Dear Hanna,

The first solid from a quiescent melt is poorer in gallium than the charge, and the question for your vertical Bridgman ampoule is how much crystal must grow before the doping recovers. Here is the problem with its data, followed by the solution.

PROBLEM

A germanium melt holds gallium at a uniform concentration C₀ = 10¹⁸ cm⁻³. At time t = 0 a flat front starts to freeze it at the constant speed v = 0.01 mm/s. For the model melt I assume a segregation coefficient k = 0.1 and a gallium diffusivity D = 0.01 mm²/s, so the numerical answers belong to this model.

Find:
(a) the gallium concentration C_S(x) in the solid at distance x from the first-frozen end;
(b) its value at x = 0 and at x = 10 mm;
(c) the distance and growth time at which C_S reaches 0.9 C₀;
(d) the gallium missing from the solid per unit cross-section, relative to uniform doping at C₀, after the whole transient.

Premises: the melt is unstirred and semi-infinite, and the cross-section is constant. Solid and melt have equal densities, so freezing drives no flow. Gallium does not diffuse in the solid. Concentrations are per volume, and C_S = k C_L at the front, with C_L the melt concentration there and k constant.

SOLUTION

(a) The formula

Let z be the distance into the melt, measured from the moving front. In this frame diffusion reads

∂C/∂t = D ∂²C/∂z² + v ∂C/∂z.

Per unit area and time, the front consumes melt carrying v C_L and leaves solid carrying v k C_L. Diffusion removes the difference:

−D ∂C/∂z = v(1 − k) C at z = 0.

Far away C → C₀, and C = C₀ everywhere at t = 0.

Since x = vt, the pure numbers ζ = vz/D and s = vx/D = v²t/D measure position and progress. With u = C/C₀ − 1,

∂u/∂s = ∂²u/∂ζ² + ∂u/∂ζ,
∂u/∂ζ = −(1 − k)(1 + u) at ζ = 0,
u = 0 at s = 0.

Take the Laplace transform U(ζ,p) = ∫₀^∞ e^(−ps) u ds. It obeys pU = U″ + U′. The solution that vanishes far from the front is U = A e^(−(q + 1/2)ζ), with q = √(p + 1/4). The front condition then gives

A = (1 − k) / [p (q + k − 1/2)].

Because p = (q − 1/2)(q + 1/2), partial fractions turn this into

A = (1 − k) { 1/[k(q − 1/2)] + 1/[(1 − k)(q + 1/2)] − 1/[k(1 − k)(q + k − 1/2)] }.

Each term is inverted with one transform pair, valid for real a:

1/(√p + a) ↔ 1/√(πs) − a e^(a²s) erfc(a√s).

Replacing p by p + 1/4 multiplies the right side by e^(−s/4). The three coefficients in the braces add to zero, so the 1/√(πs) parts cancel. What remains is

u(0,s) = [(1 − k)/(2k)] [1 + erf(√s/2)] − (1/2) erfc(√s/2) + [(2k − 1)/(2k)] e^(−k(1−k)s) erfc[(2k − 1)√s/2].

The solid takes up C_S/C₀ = k[1 + u(0,s)]. Collecting terms,

C_S/C₀ = g(s) = (1/2){ 1 + erf(√s/2) + (2k − 1) e^(−k(1−k)s) erfc[(2k − 1)√s/2] }, with s = vx/D.

This holds for 0 < k < 1 under the premises above.

(b) Two concentrations

At s = 0 the formula gives g = (1/2)(1 + 2k − 1) = k. The first solid therefore contains

C_S(0) = k C₀ = 1.00 × 10¹⁷ cm⁻³.

The length unit of the problem is D/v = (0.01 mm²/s)/(0.01 mm/s) = 1 mm. At x = 10 mm this makes s = 10, and the pieces are

erf(√s/2) = 0.9747,
e^(−k(1−k)s) = 0.4066,
erfc[(2k − 1)√s/2] = 1.926.

Hence g = (1/2)[1 + 0.9747 + (−0.80)(0.4066)(1.926)] = 0.6740, and

C_S = 0.6740 × 10¹⁸ cm⁻³ = 6.74 × 10¹⁷ cm⁻³.

(c) Where the doping reaches 0.9 C₀

First make sure that there is one such place. Differentiating g gives

dg/ds = k(1 − k){ e^(−s/4)/√(πs) + (1/2 − k) e^(−k(1−k)s) erfc[(k − 1/2)√s] }.

For k < 1/2 both terms are positive, so g rises steadily from k to its limit 1 and crosses 0.9 once. Solving g(s) = 0.9 numerically gives s = 23.11. In laboratory units,

x = s D/v = 23.11 × 1 mm = 23.1 mm,
t = x/v = (23.1 mm)/(0.01 mm/s) = 2310 s.

(d) The missing gallium

The shortfall per area is C₀(D/v) ∫₀^∞ (1 − g) ds. The transform of 1 − g is

(1 − k)/p − kA = (1 − k) / [(q + 1/2)(q + k − 1/2)].

For k < 1/2, 1 − g is positive and decays exponentially, so its integral is this transform at p = 0, where q = 1/2. The integral equals (1 − k)/k, and

missing gallium per area = C₀ (D/v)(1 − k)/k
= (10¹⁸ cm⁻³)(0.100 cm)(9)
= 9.00 × 10¹⁷ cm⁻².

The melt gives an independent check. In the steady state, u″ + u′ = 0 and the front condition yield u = [(1 − k)/k] e^(−ζ). The integral of this excess over ζ is again (1 − k)/k: the gallium missing from the crystal sits in the enriched layer ahead of the front.

WHAT THIS CHANGES FOR THE CUT

Suppose you placed the cut with the simple exponential C_S/C₀ = 1 − (1 − k)e^(−ks). It starts at the same value k, and its shortfall ∫₀^∞ (1 − k)e^(−ks) ds = (1 − k)/k is also the same. Neither the concentration at x = 0 nor the total gallium balance can therefore tell the two curves apart.

To compare the simple exponential with the full solution from (a), the figure shows C_S/C₀ against x on a logarithmic scale, for k = 0.1, D = 0.01 mm²/s and v = 0.01 mm/s. The full solution rises earlier and lies clearly above the exponential over the first few millimetres. Near the target f = 0.9 the two curves almost coincide.

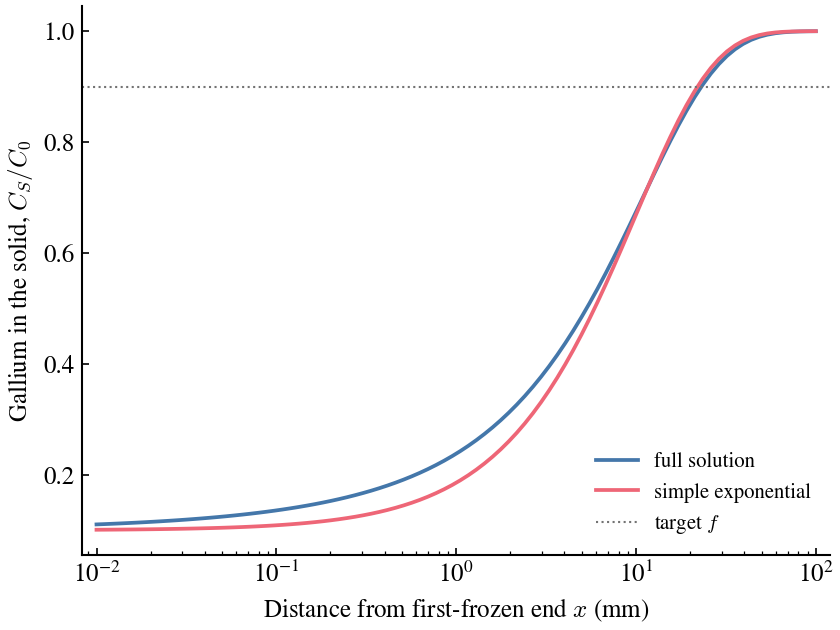

Their shapes differ. The exponential reaches the fraction f = 0.9 at

x = [D/(kv)] ln[(1 − k)/(1 − f)] = 22.0 mm,

which is 1.1 mm before the position found in (c). At that earlier cut the full solution gives C_S = 0.8893 C₀, still below the target. For this model ampoule, set the cut at 23.1 mm.